Appendix: Stage parameters of a nine-stage subthreshold ring from its start-up under load

A.1 Circuit and data

Nine identical CMOS inverters form a closed ring at a supply V_DD = 0.3 V and a temperature T = 300 K. The ring is a model system. Its n- and p-transistors are matched, so that every node has a balance point at V_DD/2. A load conductance g_L connects each node to a source at V_DD/2. The load carries no direct current at balance and therefore leaves the operating point unchanged.

The ring is released close to balance, and its small-signal waveform is fitted to exp(σt) cos(ωt + φ). A negative σ means decay. The following values were made for this exercise and rounded as data are.

Load g_L (nS) | Rate σ (µs⁻¹)
80.0 | 6.22
86.0 | 3.15
92.0 | 0.21
98.0 | -2.86
104.0 | -5.80

Each rate has a standard uncertainty δσ = 0.05 µs⁻¹. The frequency at the middle load is f = ω/2π = 2.99 ± 0.01 MHz. The direct current through one inverter at balance is I = 1.99 ± 0.02 nA. All errors are independent; loads, supply and temperature are taken as exact.

Sought are the node capacitance C, the transconductance g_m, the gain A₀ and time constant RC of the unloaded stage, and two transistor parameters: the slope factor n and the drain-coupling coefficient η.

A.2 Start-up condition

Let v_j be the deviation of node j from balance, g_o the output conductance of an inverter, and G = g_o + g_L. With all capacitance between node and ground,

C dv_j/dt = −G v_j − g_m v_(j−1), with v_0 = v_9.

The trial solution v_j = z^j exp(st) closes on itself if z⁹ = 1, and it requires sC + G = −g_m/z. Write −1/z = exp(iθ_k). Its ninth power is −1, so θ_k = (2k+1)π/9 with k = 0, …, 8, and

s_k = [g_m exp(iθ_k) − G]/C.

The real part is largest where cos θ_k is largest, which is at θ = π/9 and its complex conjugate. This pair outgrows the others, and the data are taken where it dominates and the deviations are still small. From here on θ = π/9, and

σ = (g_m cos θ − g_o − g_L)/C,  ω = g_m sin θ/C.

Growth requires g_m/G > sec θ. At threshold g_m = G sec θ, hence ω = (G/C) tan θ. The same steps for any odd N ≥ 3 replace π/9 by π/N. A stage with transfer function −A₀/(1 + sRC) thus starts from small deviations if A₀ > sec(π/N), and at threshold ω = tan(π/N)/(RC).

Two consequences make the inversion possible. The rate σ falls linearly with g_L, with slope −1/C, and ω does not depend on g_L.

A.3 Inversion

Fit σ = a − b(g_L − ḡ), where ḡ = 92.0 nS is the mean load. With S = Σ(g_L − ḡ)², least squares gives

a = mean of σ = 0.184 µs⁻¹,
b = −Σ(g_L − ḡ)σ/S = 0.5008 µs⁻¹ nS⁻¹.

The sum of squared residuals, divided by δσ², is 2.0 for 3 degrees of freedom. The line extrapolates to the unloaded rate σ₀ = a + bḡ = 46.26 µs⁻¹ and crosses zero at the threshold load g* = σ₀/b.

The slope gives C = 1/b, and the frequency then gives g_m = ω/(b sin θ). For the unloaded stage A₀ = g_m/g_o and RC = C/g_o. Dividing σ₀ by ω eliminates C:

σ₀/ω = (cos θ − 1/A₀)/sin θ.

Therefore

1/A₀ = cos θ − (σ₀/ω) sin θ,
RC = 1/(ω cot θ − σ₀).

The transistor parameters follow from the subthreshold current law assumed for both devices,

I = I_s exp[(V_GS + ηV_DS)/(nV_T)] [1 − exp(−V_DS/V_T)],

with V_T = k_BT/q and voltages counted as magnitudes for the p-transistor. At balance V_GS = V_DS = V_DD/2. Differentiating, and adding the two transistors, gives

g_m = 2I/(nV_T),
g_o/g_m = η + n/E, where E = exp[V_DD/(2V_T)] − 1.

Hence n = 2I/(g_m V_T) and η = 1/A₀ − n/E.

A.4 How the errors carry through

The errors are propagated to first order. Because Σ(g_L − ḡ) = 0, the errors of a and b are uncorrelated:

δa = δσ/√5,  δb = δσ/√S.

The extrapolated rate has

δσ₀ = δσ √(1/5 + ḡ²/S),

where the root equals 4.87. The extrapolation from the measured loads to zero load thus multiplies the error of a single rate by this factor. With δω = 2πδf, the remaining errors are

δg* = √[(δa/b)² + (aδb/b²)²],
δC/C = δb/b,
δg_m/g_m = √[(δb/b)² + (δω/ω)²],
δA₀ = A₀² (sin θ/ω) √[δσ₀² + (σ₀δω/ω)²],
δ(RC) = (RC)² √[δσ₀² + (cot θ δω)²],
δn/n = √[(δI/I)² + (δb/b)² + (δω/ω)²].

The coefficient η contains b and ω both through A₀ and through n, so these contributions must be added before squaring. Inserting n = 2Ib sin θ/(ωV_T) gives

η = cos θ − (D/ω) sin θ,
D = a + b(ḡ + κ),  κ = 2I/(V_T E),

and therefore

δη = (sin θ/ω) √[δa² + (ḡ + κ)²δb² + (Dδω/ω)² + (bκδI/I)²].

A.5 Results

Quantity | Value | Standard uncertainty
Threshold load g* (nS) | 92.37 | 0.04
Capacitance C (fF) | 1.997 | 0.011
Transconductance g_m (nS) | 109.7 | 0.7
Unloaded gain A₀ | 10.3 | 0.6
Unloaded RC (ns) | 187 | 10
Slope factor n | 1.404 | 0.017
Drain coupling η | 0.093 | 0.005

The inferred gain exceeds sec(π/9) = 1.064, so the unloaded model ring starts. At the threshold load, the stage gain has been lowered to sec(π/9) and the stage time constant to tan(π/9)/ω = 19.4 ns.

The relative uncertainty is 0.048 % for the threshold load and 5.4 % for the gain. The difference comes from the inversion: 1/A₀ is the difference between cos θ = 0.940 and (σ₀/ω) sin θ = 0.842. An absolute error in this difference becomes a relative error of A₀ after multiplication by A₀ itself. The extrapolated rate contributes 4.5 % and the frequency 2.9 %, which add in quadrature. The rate contribution is the larger one. For the same number of loads and the same mean load, a wider spacing increases S and reduces this contribution.

The inferred gain A₀ climbs ever more steeply as the unloaded rate σ₀ increases, here with θ = π/9 and the frequency held at f = 2.99 MHz. At the extrapolated rate of 46.26 µs⁻¹, marked by the vertical line, the slope has reached 1.9 per µs⁻¹, so a small error in σ₀ shifts the gain noticeably.

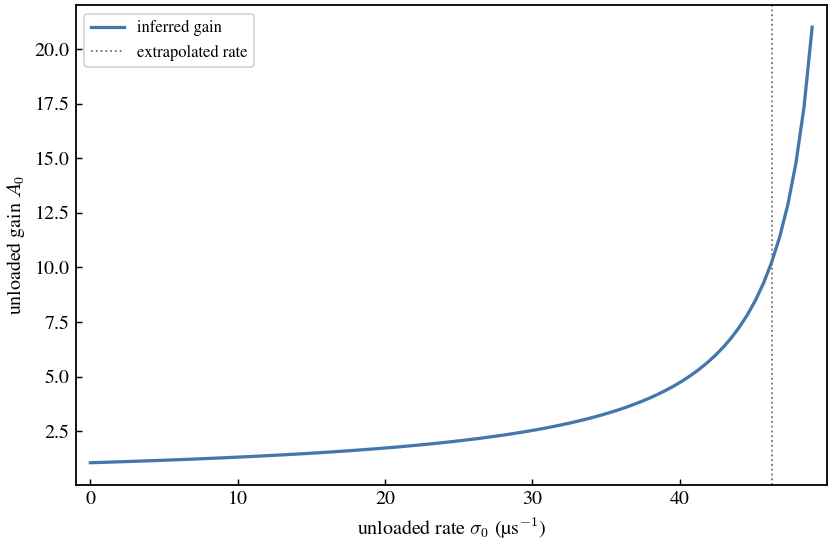

